**Transfer length in a semiconductor layer of finite thickness**

**Geometry, conventions and result**

A semiconductor layer of thickness t and resistivity ρ fills 0 < y < t. Its lower face y = 0 is insulating. For x > 0 its upper face y = t carries a metal contact, and current arrives from the uncovered side x < 0. Nothing varies along the third direction z. The metal is an equipotential and defines φ = 0. The interface has a uniform specific contact resistivity ρ_c, so a potential φ at the top of the layer drives the current density φ/ρ_c into the metal. The contact extends far enough in x for the potential under it to decay to zero.

The transfer length L_T is defined here as the decay length of the potential far under the contact: φ ∝ exp(−x/L_T). With k = 1/L_T, the result is

k tan(kt) = ρ/ρ_c, with k the smallest positive root. (1)

The dimensionless parameter

β = ρt/ρ_c

compares the resistance of a unit area of layer, taken through its thickness, with the resistance of a unit area of interface. For small β,

L_T² = ρ_c t/ρ + t²/3 + terms that vanish as β → 0, (2)

and for every positive ρ_c,

L_T > 2t/π. (3)

The first term of (2) is the sheet result: with the sheet resistance R_s = ρ/t it reads ρ_c/R_s.

**First derivation: separation of variables**

In the steady state the current density J = −∇φ/ρ has no divergence. With constant ρ this gives Laplace's equation,

∂²φ/∂x² + ∂²φ/∂y² = 0.

No current crosses the lower face, so ∂φ/∂y = 0 at y = 0. At the upper face the current leaving the layer equals the current entering the metal:

−(1/ρ) ∂φ/∂y = φ/ρ_c at y = t.

Insert a product φ = X(x)Y(y). Laplace's equation separates into

Y″ = −λY, X″ = λX,

with Y′(0) = 0 and Y′(t) = −(ρ/ρ_c)Y(t). This is a regular Sturm–Liouville problem, so λ is real and Y can be chosen real. To find the sign of λ, multiply the first equation by −Y and integrate by parts over the thickness:

λ ∫₀ᵗ Y² dy = ∫₀ᵗ Y′² dy + (ρ/ρ_c) Y(t)².

The right side is not negative. It could vanish if Y were constant and also zero at y = t, but then Y would vanish everywhere. Hence λ > 0, and we write λ = k² with k > 0.

The solution that decays under the contact is X = exp(−kx). The condition at the lower face selects Y = cos(ky). The condition at the upper face becomes

k sin(kt) = (ρ/ρ_c) cos(kt).

Here cos(kt) cannot be zero, because sin(kt) would then have to vanish at the same point. Division by cos(kt) gives k tan(kt) = ρ/ρ_c.

Set u = kt, so that

u tan u = β. (4)

On 0 < u < π/2 the left side rises continuously and strictly from 0 to infinity. It therefore takes the value β once, at a root u₀. All other positive roots are larger than π/2. The smallest decay constant is k₀ = u₀/t, and u₀ < π/2 gives

L_T = t/u₀ > 2t/π,

which is (3). As β → ∞, equation (4) forces u₀ → π/2, so L_T approaches 2t/π from above.

It remains to show that this smallest root governs the potential far under the contact. The functions cos(k_m y) belonging to the successive roots k₀ < k₁ < … form a complete orthogonal set on 0 < y < t. The decaying potential is therefore

φ(x,y) = Σ_m C_m cos(k_m y) exp(−k_m x),

with

C₀ = ∫₀ᵗ φ(0,y) cos(k₀y) dy / ∫₀ᵗ cos²(k₀y) dy.

Because k₀t < π/2, cos(k₀y) is positive throughout the layer. If φ(0,y) has one sign across the section at the contact edge and is not identically zero, C₀ is not zero. Relative to the term m = 0, each other term carries a factor exp[−(k_m − k₀)x], which vanishes as x → ∞. The decay length is 1/k₀.

For the thin-layer form, use tan u = u + u³/3 + 2u⁵/15 + … in (4):

β = u²(1 + u²/3 + 2u⁴/15 + …).

Dividing by βu² gives

1/u² = (1/β)(1 + u²/3 + 2u⁴/15 + …).

The same series, inverted to second order, gives u² = β − β²/3 + …. Substitution yields

1/u² = 1/β + 1/3 + (2/15 − 1/9)β + … = 1/β + 1/3 + β/45 + ….

Multiplication by t² gives

L_T² = ρ_c t/ρ + t²/3 + ρt³/(45ρ_c) + …, (5)

whose first two terms are (2).

**Second derivation: current balance in cosine moments**

This route leaves the potential profile across the layer unsolved. It takes weighted averages of Laplace's equation and closes them with the potential at the interface.

For n = 0, 1, 2, … let q_n = nπ/t and define

a_n(x) = ∫₀ᵗ φ(x,y) cos(q_n y) dy.

Differentiate twice with respect to x, replace ∂²φ/∂x² by −∂²φ/∂y², and integrate by parts twice. The derivative of cos(q_n y) vanishes at both faces, and ∂φ/∂y vanishes at the lower face. What remains is

a_n″ = q_n² a_n − (−1)ⁿ (∂φ/∂y) at y = t.

The interface law gives ∂φ/∂y = −(ρ/ρ_c)φ_s at the upper face, where φ_s(x) = φ(x,t). Therefore

a_n″ − q_n² a_n = (−1)ⁿ (ρ/ρ_c) φ_s. (6)

For n = 0 this is the balance of total current: what the layer loses per unit length enters the metal.

Now seek a field that decays as exp(−kx), with k > 0. Write φ = g(y) exp(−kx), φ_s = S exp(−kx) and a_n = A_n exp(−kx). Equation (6) becomes

(k² − q_n²) A_n = (−1)ⁿ (ρ/ρ_c) S. (7)

The amplitude S cannot vanish. If it did, (7) would allow at most one non-zero A_n, and g would be a multiple of a single cos(q_n y). That function equals (−1)ⁿ at y = t, in contradiction to S = 0. Since S ≠ 0, (7) also excludes k = q_n for every n.

The even, periodic extension of the smooth profile g is continuous, so its cosine series converges to S at the upper face:

S = (1/t)[A₀ + 2 Σ_{n≥1} (−1)ⁿ A_n].

Insert A_n from (7). The two sign factors multiply to one, and S cancels:

ρ_c t/ρ = 1/k² − 2 Σ_{n≥1} 1/(q_n² − k²). (8)

Division by t² gives, with u = kt,

1/β = F(u), F(u) = 1/u² − 2 Σ_{n≥1} 1/(n²π² − u²). (9)

Conversely, a root of (9) supplies a field. The coefficients A_n from (7) fall as 1/n², so they define a continuous profile with a square-integrable derivative. They satisfy the weak form of Laplace's equation with the two flux conditions for every cosine, and the cosines are dense among the admissible test functions.

Both limiting statements follow from (9) before the sum is put in closed form. On 0 < u < π every term of F decreases with u. F falls from +∞ to −∞, so it takes the positive value 1/β once in this interval, and this root is the smallest. At u = π/2 the sum telescopes:

2 Σ 1/(n²π² − π²/4) = (8/π²) Σ 1/(4n² − 1)
= (4/π²) Σ [1/(2n − 1) − 1/(2n + 1)] = 4/π².

The first term of F at this point is also 4/π², so F(π/2) = 0. Since 1/β > 0 and F decreases, the root lies below π/2. This proves L_T > 2t/π.

For the thin-layer correction, expand each term of the sum in u² and use Σ1/n² = π²/6 and Σ1/n⁴ = π⁴/90:

2 Σ 1/(n²π² − u²) = 1/3 + u²/45 + ….

Equation (9) then gives 1/u² = 1/β + 1/3 + u²/45 + …. Its leading part is u² = β, and multiplication by t² reproduces (5). The sum also gives an inequality. Each denominator n²π² − u² is smaller than n²π², so

L_T² > ρ_c t/ρ + t²/3 (10)

for every positive β.

Finally, the partial-fraction theorem for the cotangent,

cot u = 1/u − 2u Σ_{n≥1} 1/(n²π² − u²), u not a multiple of π,

turns F(u) into cot(u)/u. Equation (9) becomes u tan u = β, which is (1).

**What each route assumes**

Both routes assume steady ohmic conduction, a homogeneous and isotropic resistivity, an insulating lower face, an equipotential metal, a uniform linear interface law and no variation along z. Both also assume that the potential decays to zero under the contact.

The first route uses product solutions and the completeness theorem for the regular Sturm–Liouville problem. With the further premise that the potential at the contact edge has one sign, it proves that the slowest mode is present and sets the decay far from the edge.

The second route puts the exponential dependence on x in at the start. It uses convergence of the cosine series at the upper face and the partial-fraction theorem for the closed form. It finds the smallest decay constant, but it does not determine the amplitude with which a given edge potential excites that mode.

**Meaning of the correction**

The first two terms of (5) can be grouped as

L_T² ≈ (t/ρ)(ρ_c + ρt/3).

To this order, the layer has the transfer length of a sheet whose specific contact resistivity is raised by ρt/3. The addition represents the vertical path of the current through the layer.

The current carried by the slowest mode gives a direct check of (1). Per unit width, the lateral current through the section at x is

(k/ρ) C₀ exp(−kx) ∫₀ᵗ cos(ky) dy = (C₀/ρ) sin(kt) exp(−kx).

The current that enters the metal beyond x is

(C₀/ρ_c) cos(kt) ∫ₓ^∞ exp(−kx′) dx′ = C₀ cos(kt) exp(−kx)/(kρ_c).

The two are equal when k tan(kt) = ρ/ρ_c. In this mode, a fraction 1 − 1/e of the current passing any section enters the metal within the next length L_T.

**A model Ti/Al contact on regrown n+ GaN**

Consider a model Ti/Al contact on a regrown n+ GaN layer of thickness 200 nm. The layer has an assumed resistivity of 0.001 Ω cm. Four assumed values of ρ_c span the change from sheet flow to flow limited by the thickness. The table compares the sheet length √(ρ_c t/ρ), the two-term length √(ρ_c t/ρ + t²/3) and L_T from the smallest root of (4). All lengths are in nm.

| ρ_c (Ω cm²) | β | sheet length | two-term length | L_T |
|---|---|---|---|---|
| 10⁻⁶ | 0.0200 | 1410 | 1420 | 1420 |
| 10⁻⁷ | 0.200 | 447 | 462 | 462 |
| 10⁻⁸ | 2 | 141 | 183 | 186 |
| 10⁻⁹ | 20 | 44.7 | 124 | 134 |

The lower bound 2t/π is 127 nm. In the last row the two-term length lies below this bound, while the root of (4) lies above it. The truncated expansion therefore cannot replace (4) in that row.

The transfer length L_T is plotted against ρ_c, from the smallest root of (4) and in the sheet and two-term approximations, with t = 200 nm and ρ = 0.001 Ω cm held fixed. The three curves merge at large ρ_c. Towards small ρ_c the root of (4) levels off just above 2t/π, while the two-term length settles below this bound and the sheet length keeps falling.

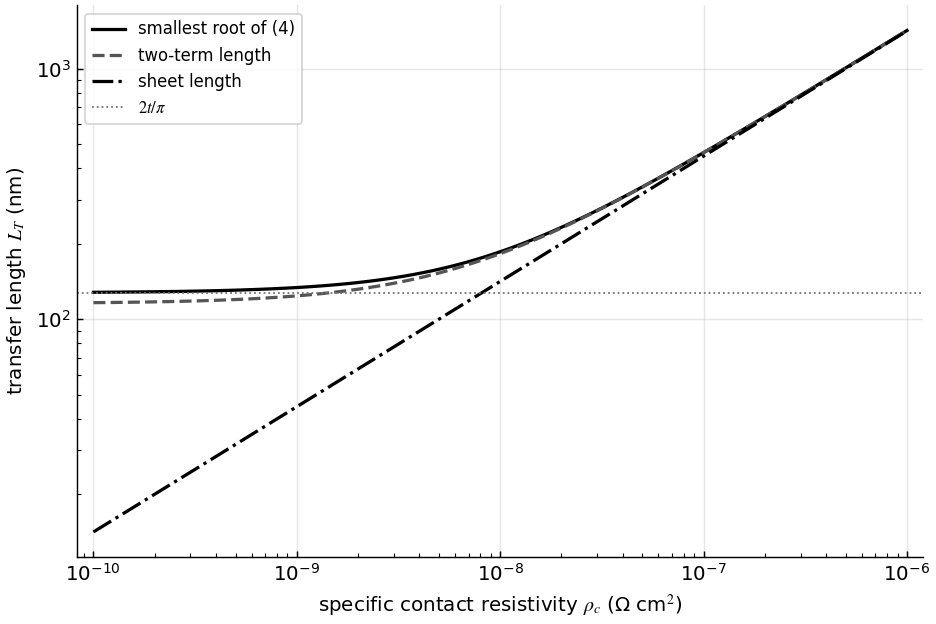

**Contact resistivity from a known transfer length**

Solving (1) for the contact resistivity gives

ρ_c = ρL_T cot(t/L_T). (11)

The sheet formula would instead assign the value

ρ_c,sheet = ρL_T²/t = ρ_c tan(u)/u, u = t/L_T.

Because tan u > u on 0 < u < π/2, the sheet formula overestimates ρ_c. In the third row of the table the factor is 1.72: the sheet formula returns 1.72 × 10⁻⁸ Ω cm² in place of the assumed 10⁻⁸ Ω cm².

Equation (11) also shows how an error in L_T enters. With ρ and t held fixed, logarithmic differentiation gives

d ln ρ_c / d ln L_T = 1 + 2u/sin(2u). (12)

This factor tends to 2 for u → 0, as the sheet formula requires, and diverges for u → π/2. For the model contact it is 2.01 in the first row and 21.1 in the last. A small relative error in L_T is multiplied by this factor in ρ_c. Close to the lower bound, the transfer length is set mainly by the thickness and carries little information about the interface.

A decay length at or below 2t/π is incompatible with the stated premises for any positive ρ_c. Such a value requires a revision of the thickness, of the length itself or of at least one premise of the model.